# Front resistance of a long two-layer contact

## Statement

A metal lies on layer 1, which lies on layer 2. Current enters through layer 2 at the front edge $x=0$ and leaves through the metal. The quantities are

- $R_1$, $R_2$: sheet resistances of layers 1 and 2 under the metal, in ohms per square;
- $\rho_a$, $\rho_b$: specific resistivities of the metal/layer 1 and layer 1/layer 2 interfaces, in resistance times area;
- $W$: width of the contact, perpendicular to the current path;
- $g=\rho_b/R_2$, an area.

Let $p^2$ and $q^2$ be the roots of

$$z^2-\left(\frac{R_1}{\rho_a}+\frac{R_1}{\rho_b}+\frac{R_2}{\rho_b}\right)z+\frac{R_1R_2}{\rho_a\rho_b}=0,\qquad 0<p<q .$$

The front resistance $R$ is the potential of layer 2 at $x=0$, measured from the metal, divided by the entering current. For a contact whose length tends to infinity,

$$\boxed{R=\frac{R_2}{W}\,\frac{g\,(p^2+pq+q^2)-1}{g\,p\,q\,(p+q)}}$$

Four further results follow from the same premises.

**Form without roots.** Define an effective contact resistivity by $\rho_{\rm eff}=(RW)^2/R_2$. Then

$$\rho_{\rm eff}=\rho_b+\rho_a\left(1-\frac1h\right),\qquad h=\left(1+\sqrt{\frac{R_1\rho_b}{R_2\rho_a}}\right)^2+\frac{R_1}{R_2}.$$

**Bounds.** Since $h>1$,

$$\sqrt{R_2\rho_b}<RW<\sqrt{R_2(\rho_a+\rho_b)} .$$

**Finite length.** A contact of length $L$ has a front resistance $R_L$ with

$$R<R_L<R\coth(pL).$$

**Current in layer 1.** In the long contact, the lateral current in layer 1 is

$$I_1(x)=I\,\frac{R_2/\rho_b}{q^2-p^2}\left(e^{-px}-e^{-qx}\right),$$

with its maximum at $x_m=\ln(q/p)/(q-p)$.

## Premises and sign conventions

1. The metal is an equipotential and defines zero potential.
2. Each layer is a uniform conducting sheet. Its potential depends on $x$ alone: $V_1(x)$ in layer 1 and $V_2(x)$ in layer 2.
3. Both interfaces are ohmic. The current density through each one is the local potential difference divided by its specific resistivity.
4. All four resistance parameters are positive constants, and the state is steady.
5. The lateral currents $I_1(x)$ and $I_2(x)$ count as positive towards increasing $x$. Current through the interfaces counts as positive towards the metal.
6. At the front edge, $I_2(0)=I$ and $I_1(0)=0$.
7. At the far end, $I_1(L)=I_2(L)=0$. The long contact is the limit $L\to\infty$.

## Proof of the front resistance

### Step 1: balance equations

Ohm's law in the two sheets reads

$$V_1'=-\frac{R_1}{W}I_1,\qquad V_2'=-\frac{R_2}{W}I_2 .$$

A slice of length $dx$ has the interface area $W\,dx$. Layer 2 loses current to layer 1; layer 1 gains this current and loses current to the metal. Charge conservation therefore gives

$$I_2'=-\frac{W}{\rho_b}(V_2-V_1),\qquad
I_1'=\frac{W}{\rho_b}(V_2-V_1)-\frac{W}{\rho_a}V_1 .$$

Introduce the three inverse areas

$$a=\frac{R_1}{\rho_a},\qquad b=\frac{R_1}{\rho_b},\qquad c=\frac{R_2}{\rho_b}=\frac1g .$$

Differentiating Ohm's law and inserting the conservation laws yields

$$V_1''=(a+b)V_1-bV_2,\qquad V_2''=c\,(V_2-V_1).$$

### Step 2: one equation for layer 2

The second equation gives

$$V_1=V_2-gV_2''.$$

Inserted into the first, this becomes

$$V_2''-gV_2''''=aV_2-(a+b)gV_2'' .$$

Multiplication by $-c$ and collection of terms give

$$V_2''''-(a+b+c)V_2''+ac\,V_2=0 .$$

An exponential $e^{\kappa x}$ solves this equation when $z=\kappa^2$ is a root of

$$P(z)=z^2-(a+b+c)z+ac .$$

This is the quadratic of the statement.

### Step 3: position of the roots

The values

$$P(0)=ac>0,\qquad P(c)=-bc<0,$$

together with $P(z)\to+\infty$ for $z\to\infty$, place one root between $0$ and $c$ and the other above $c$. Hence

$$0<p^2<c<q^2 .$$

The roots are real, positive and distinct for every choice of positive parameters. Comparison of coefficients gives

$$p^2+q^2=a+b+c,\qquad pq=\sqrt{ac}.$$

### Step 4: condition at the far end

The four functions $\cosh p(L-x)$, $\sinh p(L-x)$, $\cosh q(L-x)$ and $\sinh q(L-x)$ span the solutions for $V_2$. Let $A'$ and $B'$ be the coefficients of the two hyperbolic sines.

Vanishing currents at $x=L$ mean $V_2'(L)=V_1'(L)=0$. Since $V_1'=V_2'-gV_2'''$, this is equivalent to $V_2'(L)=V_2'''(L)=0$, or

$$pA'+qB'=0,\qquad p^3A'+q^3B'=0 .$$

The determinant $pq(q^2-p^2)$ is nonzero, so $A'=B'=0$. With a convenient normalisation of the remaining terms,

$$V_2(x)=A\,\frac{\cosh p(L-x)}{\sinh pL}+B\,\frac{\cosh q(L-x)}{\sinh qL}.$$

### Step 5: conditions at the front edge

Write $S=R_2I/W$. The condition $I_2(0)=I$ means $V_2'(0)=-S$, so

$$pA+qB=S .$$

The condition $I_1(0)=0$ means $V_1'(0)=0$, hence $V_2'''(0)=cV_2'(0)$, so

$$p^3A+q^3B=cS .$$

These are two linear equations for $pA$ and $qB$. Their solution is

$$pA=wS,\qquad qB=(1-w)S,\qquad w=\frac{q^2-c}{q^2-p^2}.$$

Step 3 shows that $0<w<1$.

### Step 6: front resistance

Setting $x=0$ in $V_2$ and dividing by $I$ gives, for any length,

$$R_L=\frac{R_2}{W}\left[\frac{w}{p}\coth pL+\frac{1-w}{q}\coth qL\right].$$

For $L\to\infty$ both hyperbolic cotangents tend to 1, and

$$R=\frac{R_2}{W}\left[\frac wp+\frac{1-w}{q}\right]
=\frac{R_2}{W}\,\frac{q(q^2-c)+p(c-p^2)}{pq(q^2-p^2)} .$$

The numerator is

$$q^3-p^3-c(q-p)=(q-p)(p^2+pq+q^2-c).$$

The factor $q-p$ cancels against the same factor in $q^2-p^2$:

$$R=\frac{R_2}{W}\,\frac{p^2+pq+q^2-c}{pq(p+q)} .$$

Multiplying numerator and denominator by $g=1/c$ gives the boxed result. $\square$

## Proof of the further results

### Finite length

The function $\coth y$ exceeds 1 and decreases for $y>0$. Because $p<q$,

$$1<\coth qL<\coth pL .$$

Both weights $w$ and $1-w$ are positive. Replacing the two cotangents in $R_L$ by 1 lowers the sum to $R$; replacing both by $\coth pL$ raises it to $R\coth pL$. This proves the stated inequalities. The relative excess of $R_L$ over $R$ is therefore below

$$\coth pL-1=\frac{2}{e^{2pL}-1},$$

so $pL\gg1$ is sufficient for a contact to count as long.

### Form without roots

From Step 3, $p^2+pq+q^2-c=a+b+pq$, and thus

$$\left(\frac{RW}{R_2}\right)^2=\frac{(a+b+pq)^2}{ac\,(p+q)^2},\qquad (p+q)^2=a+b+c+2pq .$$

Expansion with $p^2q^2=ac$ confirms the identity

$$(a+b+pq)^2=(a+b)(p+q)^2-bc ,$$

because both sides equal $(a+b)^2+2(a+b)pq+ac$. Therefore

$$\rho_{\rm eff}=\frac{(RW)^2}{R_2}=R_2\left[\frac{a+b}{ac}-\frac{b}{a\,(p+q)^2}\right].$$

With $R_2/c=\rho_b$ and $b/a=\rho_a/\rho_b$, the first term is $\rho_b+\rho_a$. The second is $\rho_a/h$ with $h=g(p+q)^2$. Writing out $h$ gives

$$h=1+\frac{a+b}{c}+2\sqrt{\frac ac}
=\left(1+\sqrt{\frac ac}\right)^2+\frac bc ,$$

and $a/c=R_1\rho_b/(R_2\rho_a)$, $b/c=R_1/R_2$. This is the stated form. $\square$

### Bounds and limits

Positive parameters give $h>1$, so $0<1-1/h<1$ and $\rho_b<\rho_{\rm eff}<\rho_a+\rho_b$. Multiplication by $R_2$ and a square root give the bounds on $RW$.

Three limits, taken after $L\to\infty$ with the other parameters fixed, identify simpler contacts:

- **Ideal upper interface**, $\rho_a\to0$. The two bounds coincide, and $RW\to\sqrt{R_2\rho_b}$. This is the long single-layer contact on layer 2.
- **No lateral conduction in layer 1**, $R_1\to\infty$. Here $h\to\infty$ and $RW\to\sqrt{R_2(\rho_a+\rho_b)}$. The two interfaces act in series at every $x$.
- **Ideal lower interface**, $\rho_b\to0$. Here $h\to1+R_1/R_2$, and
$$RW\to\sqrt{\rho_a\,\frac{R_1R_2}{R_1+R_2}} .$$
The two layers act as one sheet with their parallel sheet resistance.

### Current and potential in layer 1

For $L\to\infty$ at fixed $x$, the potential of layer 2 becomes

$$V_2=S\left[\frac wp e^{-px}+\frac{1-w}{q}e^{-qx}\right].$$

The relation $V_1=V_2-gV_2''$ multiplies the two terms by $1-gp^2$ and $1-gq^2$. The factorisation $P(c)=(c-p^2)(c-q^2)=-bc$ gives

$$w(1-gp^2)=\frac{(q^2-c)(c-p^2)}{c\,(q^2-p^2)}=\frac{b}{q^2-p^2},$$

and in the same way $(1-w)(1-gq^2)=-b/(q^2-p^2)$. Hence

$$V_1=\frac{S\,b}{q^2-p^2}\left(\frac{e^{-px}}p-\frac{e^{-qx}}q\right).$$

Ohm's law $I_1=-WV_1'/R_1$, with $R_2b/R_1=c$, gives the stated current. It vanishes at $x=0$ and for $x\to\infty$ and is positive between. Its derivative vanishes where $pe^{-px}=qe^{-qx}$, which has the single solution $x_m=\ln(q/p)/(q-p)$; this point is the maximum.

At the front edge the potential of layer 1 is $V_1(0)=Sb/[pq(p+q)]$. Division by $V_2(0)=RI$ gives

$$\frac{V_1(0)}{V_2(0)}=\frac{b}{a+b+pq}.$$

This is the fraction of the front voltage that falls across the upper interface.

Charge conservation provides a check. The current density into the metal is $V_1/\rho_a$, and

$$W\int_0^\infty\frac{V_1}{\rho_a}\,dx
=\frac{WSb}{\rho_a(q^2-p^2)}\left(\frac1{p^2}-\frac1{q^2}\right)
=\frac{WSb}{\rho_a\,p^2q^2}=I .$$

The last equality uses $p^2q^2=R_1R_2/(\rho_a\rho_b)$ and $S=R_2I/W$. The entire entering current reaches the metal.

## Numerical illustration: metal on an n⁺ InGaAs cap over an InP-based channel

In this model system the cap is layer 1 and the channel is layer 2. The resistivity $\rho_b$ represents the whole vertical path between cap and channel. The four electrical parameters are assumed; the dimensions are given.

| Quantity | Value | Status |
|---|---:|---|
| Cap sheet resistance $R_1$ | 80 Ω per square | assumed |
| Channel sheet resistance $R_2$ | 200 Ω per square | assumed |
| Metal/cap resistivity $\rho_a$ | 10 Ω µm² | assumed |
| Cap/channel resistivity $\rho_b$ | 50 Ω µm² | assumed |
| Contact width $W$ | 50 µm | given |
| Contact length $L$ | 2 µm | given |

The area parameter is $g=$ 0.250 µm². The quadratic gives $p=$ 1.74 µm⁻¹ and $q=$ 3.25 µm⁻¹. The boxed formula then yields

$RW=$ 108.1 Ω µm and $R=$ 2.161 Ω.

The form without roots has $h=$ 6.23 and $\rho_{\rm eff}=$ 58.39 Ω µm², which reproduces this $RW$. The bounds are 100.0 Ω µm and 109.5 Ω µm, and the result lies between them.

The front resistance of the long contact, as $RW$, is compared with its two bounds for varying $\rho_b$, at fixed $R_1=$ 80 Ω per square, $R_2=$ 200 Ω per square and $\rho_a=$ 10 Ω µm². At large $\rho_b$ the three curves merge. At small $\rho_b$ the bounds separate, and $RW$ levels off between them towards the limit of an ideal lower interface, 23.9 Ω µm.

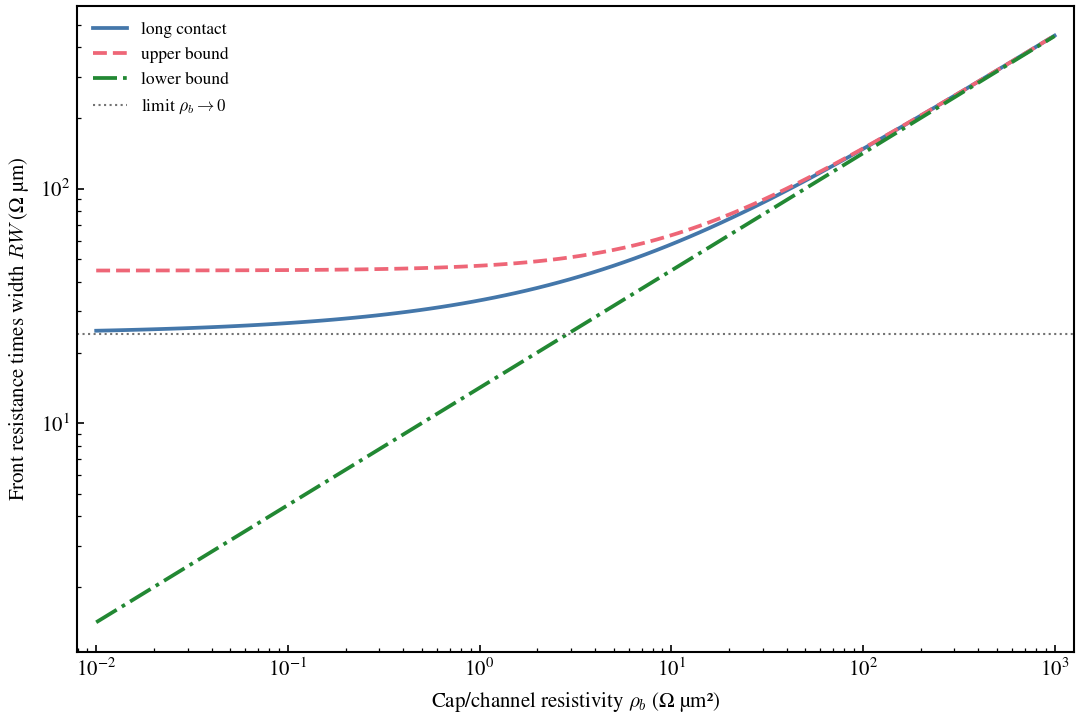

For the given length, $R_L$ exceeds $R$ by 0.18 %, below the derived limit of 0.19 %.

In the long-contact solution the cap current peaks at $x_m=$ 0.414 µm, where it carries 12.0 % of $I$. At the front edge, 10.5 % of the voltage falls across the metal/cap interface and the remainder across the cap/channel path. These values belong to the model with the assumed parameters.